# Hole transit through an oxide: limits and scaling of the Scher–Montroll law

## 1. Model and conventions

A short electron pulse leaves a thin sheet of holes in a model gate oxide of the thermally grown SiO₂ kind. The exit interface lies a distance $L$ away.

- Field $E$ uniform and constant; the holes' own field is left out. $q>0$ is the elementary charge.
- Sites have spacing $b$, and $M=L/b$ is an integer. Hops go to nearest neighbours, forward with probability $p$, backward with $1-p$.
- Detailed balance sets $p/(1-p)=e^{2x}$, with $x=qEb/(2k_BT)$.
- The lattice continues behind the sheet. The exit absorbs.
- Waiting times are independent of each other and of hop direction. They start afresh at the pulse, $t=0$.
- $t_0$ and $a$ are independent of $E$, $T$ and $L$; $0<a<1$.

Mean displacement per hop, with $v=2p-1$:
$$l(E)=bv=b\tanh x .$$

Laplace transforms carry a tilde. The waiting-time density is defined by
$$\tilde\psi(s)=\frac{1}{1+u},\qquad u=(st_0)^a,$$
so at long times
$$\psi(t)\to\frac{a}{\Gamma(1-a)\,t_0}\left(\frac{t}{t_0}\right)^{-1-a}.$$
This fixes the meaning of $t_0$. The mean waiting time diverges.

Normalised current: $j(t)=L^{-1}\,d\langle x_h\rangle/dt$, where $x_h$ is hole position and an exited hole stays at $L$. By Ramo's theorem for parallel plates a distance $d$ apart, hole charge $Q$ induces the current $Q(L/d)\,j$.

## 2. Dimensional analysis

The inputs $t_0,L,b,qE,k_BT$ and $a$ allow
$$\frac{t_T}{t_0}=F\!\left(\frac Lb,\frac{qEb}{k_BT},a\right).$$
Dimensions do not fix the powers in $F$. The walk does. Define
$$N=\frac{L}{l},\qquad t_*=t_0N^{1/a},\qquad \theta=\frac{t}{t_*},\qquad \delta=\frac{b^2}{Ll}.$$
$N$ counts mean hop lengths across the layer. $\delta$ sets the leading correction to the scaling limit of section 3.

## 3. Current transform

Let $g$ be the transform of the first-passage time from one site to its forward neighbour. After one wait the hole has arrived, or it must gain two sites:
$$g=\tilde\psi\,[p+(1-p)g^2]\quad\Rightarrow\quad
g=\frac{1+v}{1+u+\sqrt{(1+u)^2-1+v^2}} .$$

Without an exit, the hop rate has transform $\tilde\psi/(1-\tilde\psi)=1/u$. Hops after first arrival at $L$ contribute $g^M/u$ and must be removed. Each remaining hop moves a hole by $l$ on average:
$$\tilde j=\frac{1-g^M}{Nu}.$$

For small $u$, put $g=e^{-\kappa}$. Then $1+u=\cosh\kappa+v\sinh\kappa$, hence
$$\kappa=\frac uv-\frac{u^2}{2v^3}+\dots$$
With $w=Nu=(st_*)^a$, this gives $M\kappa=w-\delta w^2/2+\dots$ and
$$\tilde j=\frac{1-e^{-w}}{w}-\frac{\delta}{2}\,w e^{-w}+O(\delta^2).$$

**Scaling limit:** $\delta\to0$ and $N\to\infty$ at fixed $w$. Then $t_*j$ depends on $\theta$ and $a$ alone. The time scale is $t_0(L/l)^{1/a}$.

## 4. Small and large time

**Early, $\theta\ll1$.** The term $1/w$ inverts to
$$t_*j=\frac{\theta^{a-1}}{\Gamma(a)} .$$

Correction: in the scaling limit the exit-time density has transform $e^{-w}$. For any $s>0$, the exited fraction $P$ obeys $P\le\exp[st-(st_*)^a]$. Minimising over $s$:
$$P(\theta)\le\exp\!\left[-(1-a)\left(\frac a\theta\right)^{a/(1-a)}\right].$$
The charge displaced up to $\theta$ falls short of the integrated early law by a relative amount of at most $P$, because each exited hole removes at most the displacement of a hole that started at $t=0$.

**Late, $\theta\gg1$.** Expand at small $w$:
$$\tilde j=1-\frac{1+\delta}{2}w+\dots$$
For $t>0$, $s^\nu$ inverts to $t^{-1-\nu}/\Gamma(-\nu)$ at noninteger $\nu>0$. Therefore
$$t_*j=\frac{(1+\delta)\,a}{2\Gamma(1-a)}\,\theta^{-1-a}.$$
In the scaling limit the next term, $w^2/6$, multiplies this by
$$1+\frac{\Gamma(1-a)}{3a\,\Gamma(-2a)}\,\theta^{-a}.$$
The correction is negative for $a<1/2$, zero at $a=1/2$, positive for $a>1/2$.

**Crossover.** Equating the two leading laws defines
$$t_T=t_0\left(\frac Ll\right)^{1/a}\left[\frac{(1+\delta)\,\Gamma(1+a)}{2\,\Gamma(1-a)}\right]^{1/(2a)} .$$

**Closed case, $a=1/2$, scaling limit:**
$$t_*j=\frac{1-e^{-1/(4\theta)}}{\sqrt{\pi\theta}} .$$
The asymptotes meet at $\theta=1/4$. There the current is $1-e^{-1}$, or 0.632, times either asymptote.

## 5. Small and large field

Field and temperature enter through $x$.

**Strong bias, $x\gg1$:** $l=b(1-2e^{-2x}+\dots)$, so
$$t_*=t_0\left(\frac Lb\right)^{1/a}\left(1+\frac2a e^{-2x}+\dots\right).$$
The transit time saturates in $E$.

**Weak bias, $x\ll1$:** $l=bx(1-x^2/3+\dots)$, so
$$t_*=t_0\left(\frac{2k_BTL}{qEb^2}\right)^{1/a}\left(1+\frac{x^2}{3a}+\dots\right).$$
The transit time goes as $E^{-1/a}$ while $\delta\ll1$.

The two forms of $l$ meet at $x=1$:
$$E_1=\frac{2k_BT}{qb}.$$

**Weaker still.** For $x\ll1$, $\delta\approx2k_BT/(qEL)$. It reaches one at
$$E_2=\frac{2k_BT}{qL}=\frac{E_1}{M}.$$

For $E\ll E_2$ and $M\gg1$, a window $v^2\ll u\ll M^{-2}$ opens. There $\kappa\approx\sqrt{2u}-v$, and
$$\tilde j=v\sqrt{\frac2u}\left[1-\frac{v}{\sqrt{2u}}-M\sqrt{\frac u2}+\dots\right].$$
The leading term gives a third power law between the other two:
$$t_0j=\frac{\sqrt2\,v}{\Gamma(a/2)}\left(\frac t{t_0}\right)^{-1+a/2}.$$
Its intersections with the early and late laws are
$$\frac{t_1}{t_0}=\left[\frac{\sqrt2\,M\,\Gamma(a)}{\Gamma(a/2)}\right]^{2/a},\qquad
\frac{t_2}{t_0}=\left[\frac{a\,\Gamma(a/2)}{2\sqrt2\,v^3\,\Gamma(1-a)}\right]^{2/(3a)} .$$
The first is set by diffusion across $L$, the second by drift overtaking diffusion. For $E\ll E_2$ and $M\gg1$, the single break $t_T$ is therefore replaced by two, $t_1$ and $t_2$.

## 6. Small and large thickness

**Thick layer, $\delta\ll1$:** $t_T\propto L^{1/a}$, with correction factor $1+\delta/(2a)$.

**Thinnest layer at strong bias, $M=1$, $v\to1$:** $\tilde j=1/(1+u)$. The current is the waiting-time density itself. Here $\delta=1$, and the asymptotes meet at
$$t_T=t_0\left[\frac{\Gamma(1+a)}{\Gamma(1-a)}\right]^{1/(2a)} .$$

## 7. Small and large $a$

Take $\delta\to0$ first.

**$a\to0$.** Expanding the logarithms of the gamma functions, with Euler's constant $\gamma$:
$$t_T=t_0e^{-\gamma}\left(\frac{N}{\sqrt2}\right)^{1/a}\left[1-\frac{\zeta(3)}{3}a^2+\dots\right].$$
For $N>\sqrt2$ the transit time diverges exponentially in $1/a$. At fixed $N$,
$$\frac{\partial\ln t_*}{\partial a}=-\frac{\ln N}{a^2}.$$

**$a\to1$.** The transform becomes $(1-e^{-st_*})/(st_*)$: a rectangular pulse of height $1/t_*$ that ends at $t_*=Nt_0$. The leading tail is
$$t_*j\approx\frac{1-a}{2\theta^2},$$
and its relative correction tends to $4/(3\theta)$.

The asymptotes now meet at $\theta=\sqrt{(1-a)/2}$, where that correction is large. The meeting point lies outside the late regime and no longer marks transit. The pulse end $t_*$ does.

## 8. Numbers at strong field

Conditions: $E=$ 5 MV/cm, $T=$ 300 K, $L=$ 50 nm.

Assumed model parameters: $b=$ 1 nm, $t_0=$ 1 ns, $a=$ 0.25. The results below are the model's.

| Quantity | Value |
|---|---|
| $x$ | 9.67 |
| $N$ | 50.0 |
| $\delta$ | 0.0200 |
| $E_1$ | 0.517 MV/cm |
| $E_2$ | 0.0103 MV/cm |
| $t_*$ | 6.25 ms |
| $t_T$ | 0.889 ms |

The field exceeds $E_1$, so hops are nearly all forward: the backward probability is 4.0 × 10⁻⁹. Set $v=1$ and $N=M$. Shrinking the inversion contour onto the negative $s$ axis gives
$$t_*j=\frac1{\pi a}\int_0^\infty y^{1/a-2}e^{-\theta y^{1/a}}\left[\sin\pi a-\rho^{-N}\sin(\pi a+N\varphi)\right]dy,$$
$$\rho\,e^{i\varphi}=1+\frac{y\,e^{i\pi a}}{N}.$$

Ratios of this current to the two leading laws:

| $t/t_T$ | $t$ (s) | $j/j_{\rm early}$ | $j/j_{\rm late}$ |
|---|---|---|---|
| 1 × 10⁻⁴ | 8.89 × 10⁻⁸ | 1.00 | 0.0100 |
| 0.01 | 8.89 × 10⁻⁶ | 0.965 | 0.0965 |
| 1 | 8.89 × 10⁻⁴ | 0.446 | 0.446 |
| 100 | 0.0889 | 0.0778 | 0.778 |
| 1 × 10⁴ | 8.89 | 0.00924 | 0.924 |

In the last row, the scaling-limit correction of section 4 predicts a late ratio of 0.925.

Time $t$ is varied in the plot of the full current $j$ and its two leading laws, at fixed $E=$ 5 MV/cm, $T=$ 300 K, $L=$ 50 nm, $b=$ 1 nm, $t_0=$ 1 ns and $a=$ 0.25. The current is already visibly below the early law a decade before $t_T$, and at $t_T$, where the two laws cross, it is 0.446 times either. Beyond $t_T$ it approaches the late law slowly from below, so the break is a gradual bend over several decades.

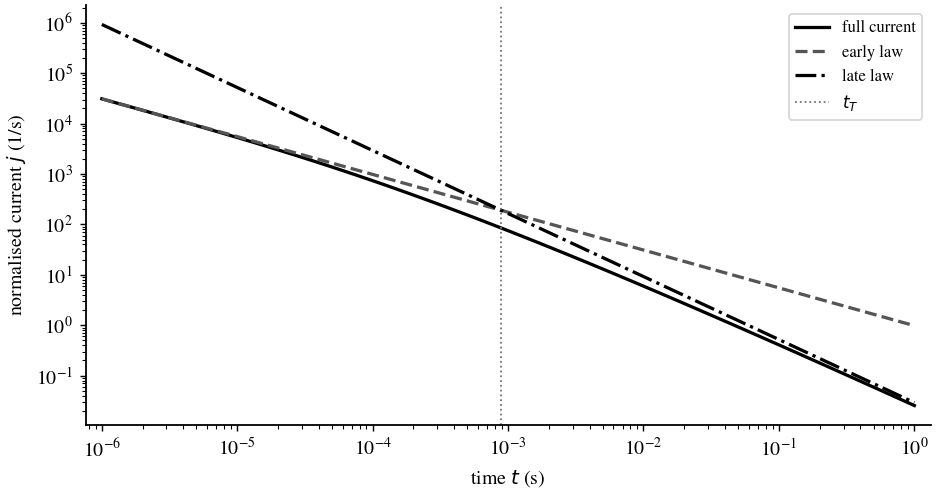

**Sensitivities.**

- Doubling $L$ at fixed $E$ multiplies $t_*$ by 16.
- Raising $a$ by 0.01 divides $t_*$ by 1.83.
- Lowering the field to 0.1 MV/cm gives $x=$ 0.193, $\delta=$ 0.105 and $t_T=$ 0.783 s. This field lies between $E_2$ and $E_1$.

## 9. Regime summary

| Regime | Result |
|---|---|
| $\delta\ll1$, $t\ll t_*$ | $j\propto t^{-1+a}$ |
| $\delta\ll1$, $t\gg t_*$ | $j\propto t^{-1-a}$ |
| $E\gg E_1$, $M\gg1$ | $t_T\propto L^{1/a}$, independent of $E$ |
| $E_2\ll E\ll E_1$ | $t_T\propto(L/E)^{1/a}$ |
| $E\ll E_2$, $M\gg1$ | intermediate $j\propto t^{-1+a/2}$ between $t_1$ and $t_2$ |
| $a\to1$ after $\delta\to0$ | rectangular pulse ending at $Nt_0$ |